\section*{Splitting a rare ion crossing into depth stages}

\subsection*{Problem}

Antimony ions strike a model SiO$_2$ mask of thickness $d=$ 25 nm. A trajectory calculation is to estimate the probability $P$ that an ion reaches the lower face. For planning, $P$ is taken as 10⁻⁵.

Depths $0=z_0<z_1<\dots<z_m=d$ divide the mask into $m$ stages. Each stage receives $n$ trials. In the first stage they start from the incident beam. In stage $j>1$ they start from states (position, energy and direction) stored when trials of the previous stage first reached $z_{j-1}$. A trial succeeds if it reaches $z_j$. The plan rests on these premises:
\begin{itemize}
\item Every starting state in every stage has the same success probability $p$, and all trials use independent random numbers.
\item Each trial is charged an assumed processor time $c=$ 2 ms, whatever its stage and whatever $m$ is. All $mn$ planned trials are charged.
\item The probability that an ion's deepest point lies beyond $z$ follows the assumed law $S(z)=\exp[-(z/\lambda)^2]$, with $\lambda$ fixed by $S(d)=P$.
\end{itemize}

Find
\begin{enumerate}
\item the $p$ that minimises the leading relative variance times cost;
\item the best whole number of stages, and their depths;
\item the trials per stage and the processor time for a relative standard error $\varepsilon=$ 5 per cent;
\item the time that a single stage would need for the same error.
\end{enumerate}

\subsection*{Solution}

\paragraph{Step 1: the variance.}
Let $N_j$ be the number of successes in stage $j$. The estimates are
\begin{equation}
\hat p_j=\frac{N_j}{n},\qquad \hat P=\prod_{j=1}^{m}\hat p_j .
\end{equation}
If a stage has no success, $\hat P=0$. Later stages can then be given fictitious trials with the same $p$, because the product stays zero. The $N_j$ may therefore be treated as independent binomial counts. Each has mean $np$ and variance $np(1-p)$, so
\begin{equation}
\frac{\langle \hat p_j^{\,2}\rangle}{p^2}=1+\frac{1-p}{np}.
\end{equation}

\emph{Pause and predict: for the product $\hat P$, do these factors add or multiply?}

They multiply, because the counts are independent. With $\langle\hat P\rangle=p^m=P$, the relative variance is
\begin{equation}
V=\frac{\langle\hat P^2\rangle}{P^2}-1
=\left(1+\frac{1-p}{np}\right)^{m}-1 .
\label{eq:full}
\end{equation}
For fixed $m$ and $p$ and large $n$, the term of first order in $1/n$ is
\begin{equation}
V_1=\frac{m(1-p)}{np}.
\end{equation}

\paragraph{Step 2: variance times cost.}
The total processor time is $T=mnc$.

\emph{Pause and predict: what happens to $n$ in the product $V_1T$?}

It cancels:
\begin{equation}
V_1T=c\,m^2\,\frac{1-p}{p}.
\label{eq:stages}
\end{equation}
Since $p^m=P$, the number of stages is $m=\ln P/\ln p$, and
\begin{equation}
V_1T=c\,(\ln P)^2 f(p),\qquad
f(p)=\frac{1-p}{p(\ln p)^2}.
\end{equation}
The factor $c$ gives this product the unit of time. For the moment $m$ is treated as continuous, so that $p$ can vary freely between 0 and 1.

\paragraph{Step 3: the best probability.}
\emph{Pause and predict: does the minimum lie at an end of the interval or inside it?}

As $p\to0$, $p(\ln p)^2\to0$ and $f$ diverges. As $p\to1$, $\ln p$ approaches $-(1-p)$, so $f$ grows as $1/(1-p)$ and diverges again. The minimum lies inside. Differentiating the logarithm of $f$ gives
\begin{equation}
\frac{d\ln f}{dp}
=-\frac{1}{1-p}-\frac1p-\frac{2}{p\ln p}
=\frac{\ln p+2(1-p)}{p(1-p)(-\ln p)} .
\end{equation}
The denominator is positive, so the slope has the sign of $g(p)=\ln p+2(1-p)$.

The derivative $g'(p)=1/p-2$ shows that $g$ rises up to $p=1/2$ and falls afterwards. It starts from $-\infty$, reaches $1-\ln2>0$ at $p=1/2$, and ends at $g(1)=0$. Hence $g$ changes sign once inside the interval, from negative to positive. The global minimum satisfies
\begin{equation}
\ln p_*=-2(1-p_*),\qquad p_*=0.2032.
\end{equation}
Neither $P$ nor $c$ enters this condition.

\paragraph{Step 4: a whole number of stages.}
The continuous optimum is
\begin{equation}
m_*=\frac{\ln P}{\ln p_*}=7.22.
\end{equation}

\emph{Pause and predict: which whole numbers need to be compared?}

Because $p=P^{1/m}$ increases with $m$, the product $V_1T$ falls up to $m_*$ and rises beyond it. The two neighbours of $m_*$ suffice. Equation (\ref{eq:stages}) gives:

\begin{center}
\begin{tabular}{ccc}
$m$ & $p=P^{1/m}$ & $V_1T$ (ms)\\
\hline
7 & 0.1931 & 409.6\\
8 & 0.2371 & 411.8
\end{tabular}
\end{center}

The choice is $m=7$, with $p=0.1931$ in each stage.

The product $V_1T$ is plotted on a logarithmic scale against $m$, treated as continuous, with $P=$ 10⁻⁵ and $c=$ 2 ms held fixed. It falls steeply over the first few stages and then passes through a shallow minimum close to the marked choice $m=7$. Around this minimum, one stage more or less changes the product only slightly.

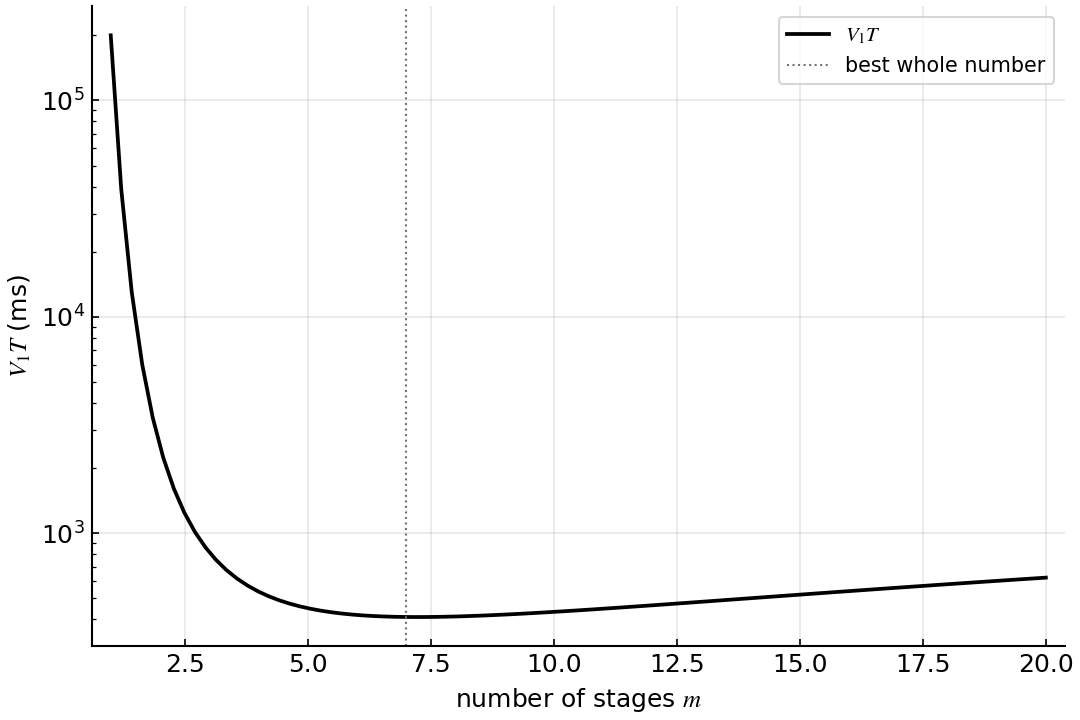

\paragraph{Step 5: the depths.}
\emph{Pause and predict: will equal success probabilities give equally thick stages here?}

An ion that has reached $z_{j-1}$ reaches $z_j$ with probability $S(z_j)/S(z_{j-1})$. Setting every such ratio to $p$ gives $S(z_j)=p^j=P^{j/m}$. The condition $S(d)=P$ gives
\begin{equation}
\lambda=\frac{d}{\sqrt{\ln(1/P)}}=7.37\ \mathrm{nm},
\end{equation}
and therefore
\begin{equation}
z_j=\lambda\sqrt{\frac{j}{m}\ln\frac1P}=d\sqrt{\frac{j}{m}} .
\end{equation}

\begin{center}
\begin{tabular}{cc}
$j$ & $z_j$ (nm)\\
\hline
1 & 9.45\\
2 & 13.36\\
3 & 16.37\\
4 & 18.90\\
5 & 21.13\\
6 & 23.15\\
7 & 25.00
\end{tabular}
\end{center}

The thickness of stage $j$ is proportional to $\sqrt{j}-\sqrt{j-1}=1/(\sqrt{j}+\sqrt{j-1})$, so the stages become thinner with depth.

\paragraph{Step 6: trials and processor time.}
The target is $V\le\varepsilon^2$. Solving the full variance, equation (\ref{eq:full}), for $n$ gives
\begin{equation}
n\ge\frac{1-p}{p\left[(1+\varepsilon^2)^{1/m}-1\right]} .
\end{equation}
Rounding up gives $n=11716$ trials per stage. The processor time is
\begin{equation}
T=mnc=7\times 11716\times 2\ \mathrm{ms}
=164.0\ \mathrm{s}.
\end{equation}

\emph{Pause and check: what does the leading variance predict?}

Dividing $V_1T$ from Step 4 by $\varepsilon^2$ gives 163.8 s, which agrees with $T$ to within one per cent.

\paragraph{Step 7: a single stage.}
\emph{Pause and predict: which value of $p$ belongs to $m=1$?}

It is $p=P$. Equation (\ref{eq:full}) then requires $(1-P)/(P\varepsilon^2)$ trials, and the time at the same charge per trial is
\begin{equation}
T_1=\frac{c(1-P)}{P\varepsilon^2}=79999\ \mathrm{s}.
\end{equation}
This is 488 times the time of the split calculation.

\subsection*{Answer}

The optimal stage probability is $p_*=0.2032$. For this mask model the best whole number of stages is 7, each with $p=0.1931$. With 11716 trials per stage, the calculation reaches a relative standard error of 5 per cent in 164.0 s of processor time. The times rest on the assumed $c$, and the depths rest on the assumed law $S(z)$.